# Rotary polisher kinematics in the Preston equation

## Statement

A wafer of radius $a$ is pressed face down on a larger rotating pad. The platen carrying the pad turns at the constant angular velocity $\omega_p>0$. The head carrying the wafer turns at the constant angular velocity $\omega_w\neq 0$, about an axis parallel to the platen axis at the fixed distance $L$. Both angular velocities are counted positive in the same sense of rotation. The wafer is centred on the head axis and turns with the head, and the pad reaches beneath the whole wafer.

The local removal rate follows the Preston equation $RR=K_p\,p\,v$. Here $v$ is the magnitude of the relative velocity of wafer and pad, and the coefficient $K_p$ and the pressure $p$ are the same at all points and times. Averaged over whole turns of the head, the rate at wafer radius $r$ is

$$R(r)=K_p\,p\,\omega_p L\;g(s),\qquad s=\frac{r}{L}\left|1-\frac{\omega_w}{\omega_p}\right|,$$

$$g(s)=\frac{2}{\pi}(1+s)\,E(m),\qquad m=\frac{4s}{(1+s)^2},\qquad E(m)=\int_0^{\pi/2}\!\sqrt{1-m\sin^2\varphi}\;d\varphi .$$

Three consequences are used below.

1. For $s<1$, $g(s)=1+\dfrac{s^2}{4}+\dfrac{s^4}{64}+\dots$, with positive coefficients throughout.
2. For $s>1$, $g(s)=s\,g(1/s)=s+\dfrac{1}{4s}+\dots$, again with positive coefficients.
3. $g$ increases with $s$ from $g(0)=1$. At matched speeds, $\omega_w=\omega_p$, the rate is $K_p\,p\,\omega_pL$ at every radius.

## Proof

**Relative speed.** Use the complex plane with the platen axis at the origin and the head axis at $L$. A wafer point at radius $r$ sits at $z=L+re^{i\theta}$ with $\theta=\omega_wt$, and its velocity is $i\omega_w re^{i\theta}$. The pad beneath it moves with velocity $i\omega_p z$. The difference is

$$i\omega_w re^{i\theta}-i\omega_p\left(L+re^{i\theta}\right)=-i\omega_pL\left(1+\sigma e^{i\theta}\right),\qquad \sigma=\frac rL\left(1-\frac{\omega_w}{\omega_p}\right).$$

Its magnitude is $v=\omega_pL\sqrt{1+2\sigma\cos\theta+\sigma^2}$.

**Time average.** Since $\omega_w$ is constant and not zero, $\theta$ sweeps full circles uniformly, and the time average is the average over $\theta$. A change of sign of $\sigma$ is the shift $\theta\to\theta+\pi$, which leaves this average unchanged, so $\sigma$ may be replaced by $s=|\sigma|$. With $1+2s\cos\theta+s^2=(1+s)^2-4s\sin^2(\theta/2)$ and $\varphi=\theta/2$,

$$\frac{1}{2\pi}\int_0^{2\pi}\!\sqrt{1+2s\cos\theta+s^2}\;d\theta=\frac{1+s}{\pi}\int_0^{\pi}\!\sqrt{1-m\sin^2\varphi}\;d\varphi=\frac2\pi(1+s)E(m).$$

Multiplication by the constant $K_p\,p$ gives $R(r)$.

**Series.** For $s<1$ the binomial series gives $(1+se^{i\theta})^{1/2}=\sum_n b_ns^ne^{in\theta}$ with $b_n=\binom{1/2}{n}$. The squared magnitude of the left side is $|1+se^{i\theta}|$, the quantity to be averaged. By Parseval's theorem its average is $g(s)=\sum_n b_n^2s^{2n}$. The first coefficients are $b_0=1$, $b_1=1/2$ and $b_2=-1/8$, which give the terms stated. For $s>1$, the identity $|1+se^{i\theta}|=s\,|1+s^{-1}e^{-i\theta}|$ gives $g(s)=s\,g(1/s)$.

**Growth with $s$.** For $s<1$ every term of the series after the first grows with $s$. For $s>1$ the derivative of $|1+se^{i\theta}|$ with respect to $s$ is $(s+\cos\theta)/|1+se^{i\theta}|$, which is positive. Since $g$ is continuous at $s=1$, it increases over the whole range. $\blacksquare$

## Question

An oxide film on a wafer of diameter 300 mm is polished with the platen at 93 rpm and the head at 87 rpm, both in the same sense. The model polisher has an assumed axis distance $L$ = 200 mm, an assumed pressure $p$ = 25 kPa and an assumed Preston coefficient $K_p$ = 10⁻¹³ $\mathrm{Pa^{-1}}$. One parameter is then changed, while all others keep their starting values:

- **A.** The head speed is raised to 93 rpm.
- **B.** The head speed is raised to 99 rpm.
- **C.** The head speed is lowered to 30 rpm.
- **D.** The platen speed is lowered to 87 rpm.
- **E.** The platen speed is raised to 99 rpm.
- **F.** The axis distance is raised to 240 mm.
- **G.** The head turns at 87 rpm in the opposite sense.

How do the centre rate $R(0)$ and the edge excess $\delta=R(a)/R(0)-1$ respond?

## Prediction by reasoning

The centre rate is $R(0)=K_p\,p\,\omega_pL$. It responds to the platen speed and the axis distance in direct proportion, and the head speed does not enter it. The edge excess is $\delta=g(s_a)-1$, where $s_a$ is the value of $s$ at $r=a$. To leading order for small $s_a$,

$$\delta\approx\frac{a^2}{4L^2}\left(1-\frac{\omega_w}{\omega_p}\right)^2 .$$

**A.** The speeds now match, so $\delta$ falls to zero. The centre rate stays, and the edge rate comes down to it.

**B.** The head was slower than the platen by 6.00 rpm and is now faster by the same amount. The sign of $\sigma$ changes and $s$ does not. Neither the centre rate nor the averaged rate at any other radius responds.

**C.** The speed difference grows from 6.00 to 63.0 rpm. The excess should rise by about the square of that ratio, a factor of 110. The positive higher terms of the series make the true factor larger. The centre rate stays.

**D.** The speeds match again and $\delta$ vanishes as in A, but the centre rate falls with the platen speed, by 6.45 %.

**E.** The centre rate rises by 6.45 %. The speed difference doubles, which alone would multiply $\delta$ by about four. The difference counts relative to the platen speed, however, and that has risen too. The estimated factor is therefore 3.53.

**F.** The centre rate rises by 20.0 %. The excess varies as $1/L^2$ and falls to about 0.694 of its former value. The difference $R(a)-R(0)=R(0)\,\delta$ varies as $1/L$ and also falls, although both rates rise.

**G.** The ratio $\omega_w/\omega_p$ becomes negative, and the two rotations add in $s$. At the edge $s_a$ = 1.45, which exceeds 1, so the form for $s>1$ applies. Its first two terms give $\delta\approx s_a+1/(4s_a)-1$, or 62.4 %. The omitted terms are positive, so this is a lower bound. The centre rate stays.

## Calculation

At the start the relative speed at the wafer centre is $\omega_pL$ = 1.95 m/s, and the centre rate of the model is 292 nm/min. The edge has $s_a$ = 0.0484. The full expression with $E(m)$ gives the following values. The last column is the change of the edge rate from its starting value, with a negative sign for a decrease.

| Case | $s_a$ | $R(0)$ (nm/min) | $\delta$ (%) | $R(a)-R(0)$ (nm/min) | Change of $R(a)$ (%) |
|---|---|---|---|---|---|
| Start | 0.0484 | 292 | 0.0585 | 0.171 | 0 |
| A | 0 | 292 | 0 | 0 | −0.0585 |
| B | 0.0484 | 292 | 0.0585 | 0.171 | 0 |
| C | 0.508 | 292 | 6.56 | 19.2 | 6.50 |
| D | 0 | 273 | 0 | 0 | −6.51 |
| E | 0.0909 | 311 | 0.207 | 0.643 | 6.61 |
| F | 0.0403 | 351 | 0.0407 | 0.143 | 20.0 |
| G | 1.45 | 292 | 63.0 | 184 | 62.9 |

The signs agree with the predictions in every case. In C the excess rises by a factor of 112, above the quadratic estimate of 110, as the positive higher terms require. In E the factor is 3.53. In G the excess lies above its lower bound.

The edge excess $\delta$ is plotted against the head speed for the wafer of diameter 300 mm, with the platen speed fixed at 93 rpm and the axis distance at $L$ = 200 mm. It vanishes at matched speeds and rises on both sides, and the leading-order estimate falls increasingly below the full expression as the speeds move apart. At zero head speed the full curve gives only the mean around the edge, because time no longer averages over $\theta$.

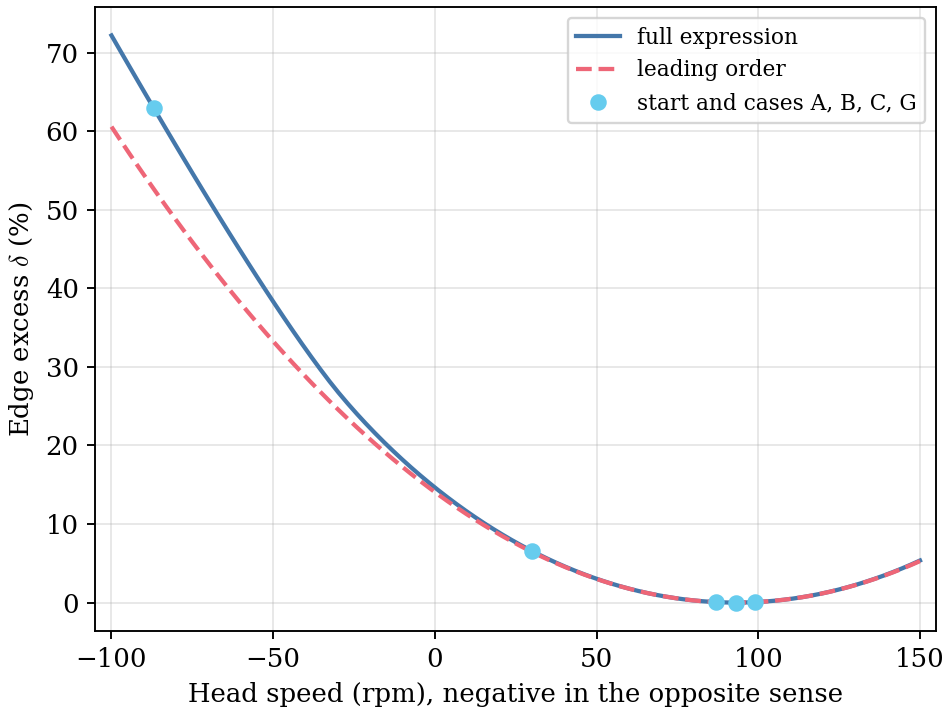

Cases A and D both remove the radial variation. Matching through the head leaves the centre rate unchanged, while matching through the platen lowers it. The relative changes and the values of $\delta$ do not depend on $K_p$ or $p$, because both cancel in the ratios. The rates in nm/min are those of the model with its assumed parameters.

## A change that leaves the premises

If the head is stopped, $\omega_w=0$, each wafer point keeps its angle $\theta$, and time no longer averages over it. The rate is then

$$K_p\,p\,\omega_pL\sqrt{1+2s\cos\theta+s^2},\qquad s=\frac rL .$$

Along the edge it runs from 0.250 times the centre rate at $\theta=\pi$, the side facing the platen axis, to 1.75 times the centre rate at $\theta=0$. The function $g(s)$ now gives the mean around the circle of radius $r$, and no longer the rate at each of its points. A slowly turning head restores the time average at each point, provided the polish lasts a whole number of head turns.